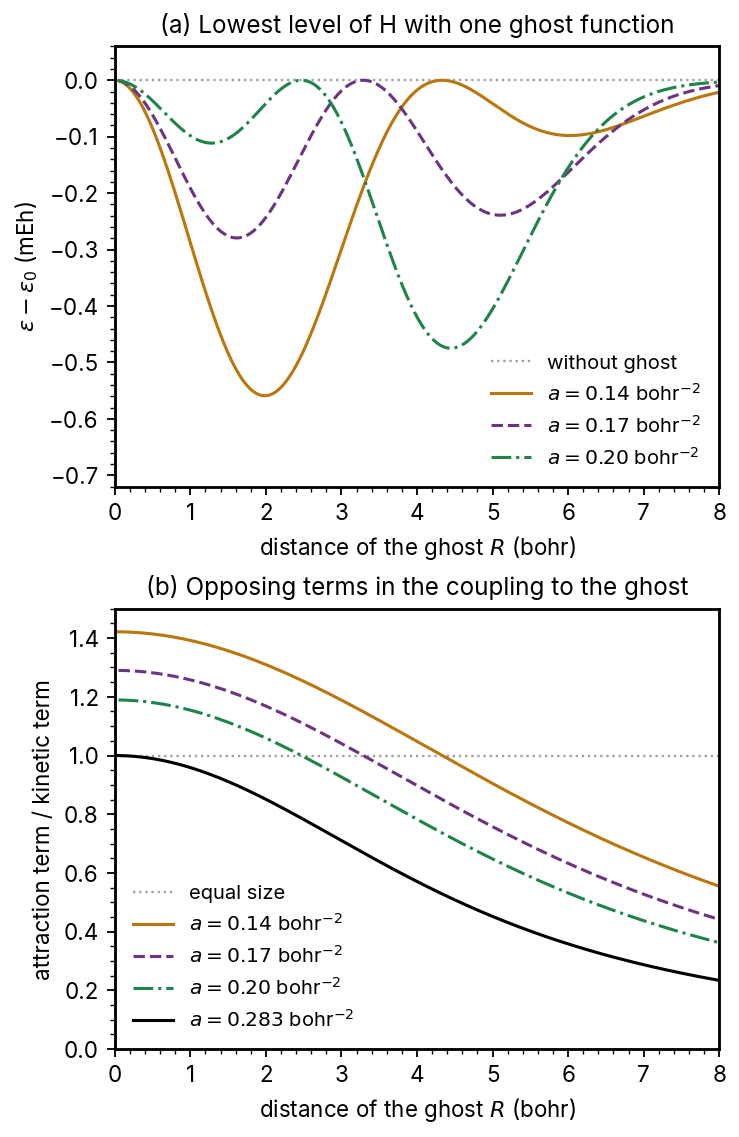

Hydrogen atom, one Gaussian of exponent $a$ on the nucleus, and an identical Gaussian at distance $R$ with no nucleus or electron of its own: a ghost. I solved for the lowest level in this two-function basis.

The second function is free to help, yet in (a) each curve climbs back to the dotted line between its two wells. The functions still overlap there. Why is the help worth nothing?

Follow the green curve to that touching point, then look at the same $R$ in (b). Green is crossing 1 there. Purple and orange do the same at their own distances.

So it's a cancellation. What couples the two functions is the energy of their shared cloud, per unit overlap, compared with the atom's own cloud. The shared cloud is centred halfway to the ghost, so it feels less attraction (a cost), but its kinetic term is lower (a gain). Panel (b) is cost over gain. At 1 the coupling is zero, and the best mixture contains no ghost at all.

That also explains two wells. The coupling changes sign at the touching point: the atom *subtracts* some ghost function in the left well and *adds* some in the right one. Either sign can only lower the energy, so the curve touches the line without crossing it.

But why does a cancellation distance exist? The curves in (b) all fall, so each needs to start above 1. For small $R$, with $T$ and $V$ the kinetic and attraction energies of the atom alone, the cost is $|V|aR^2/6$ and the gain $TaR^2/3$. Their ratio is

$$\frac{|V|}{2T}.$$

That's the virial ratio! It equals 1 when the Gaussian has its best width, $a=8/(9\pi)=0.283$ bohr$^{-2}$. The starting height in (b) should therefore tell me how badly the atom's own function is scaled, before the ghost has gone anywhere.

Quick test. $T$ grows as $a$ and $|V|$ as $\sqrt a$, so the ratio goes as $1/\sqrt a$. For orange:

$$\sqrt{\frac{0.283}{0.14}}=1.42$$

Check the left end of the orange curve: it fits. The same sum works for purple and green.

So the interior zero belongs to functions that are too wide. Make the Gaussian narrower and the start in (b) sinks, pulling the crossing inwards, which is the order of the touching points in (a). Black, at the best width, starts at 1 and only falls, so its level should have no touching point at any finite distance beyond $R=0$.

The zero at $R=0$ is a different matter, since the coloured curves in (b) aren't at 1 there. As the two centres merge, the only new shape the ghost offers is a p function, and that can't mix with an s state.

Note to self: a ghost that brings no energy lowering doesn't prove the basis is good. Here it happens precisely because the atom's one function is too wide.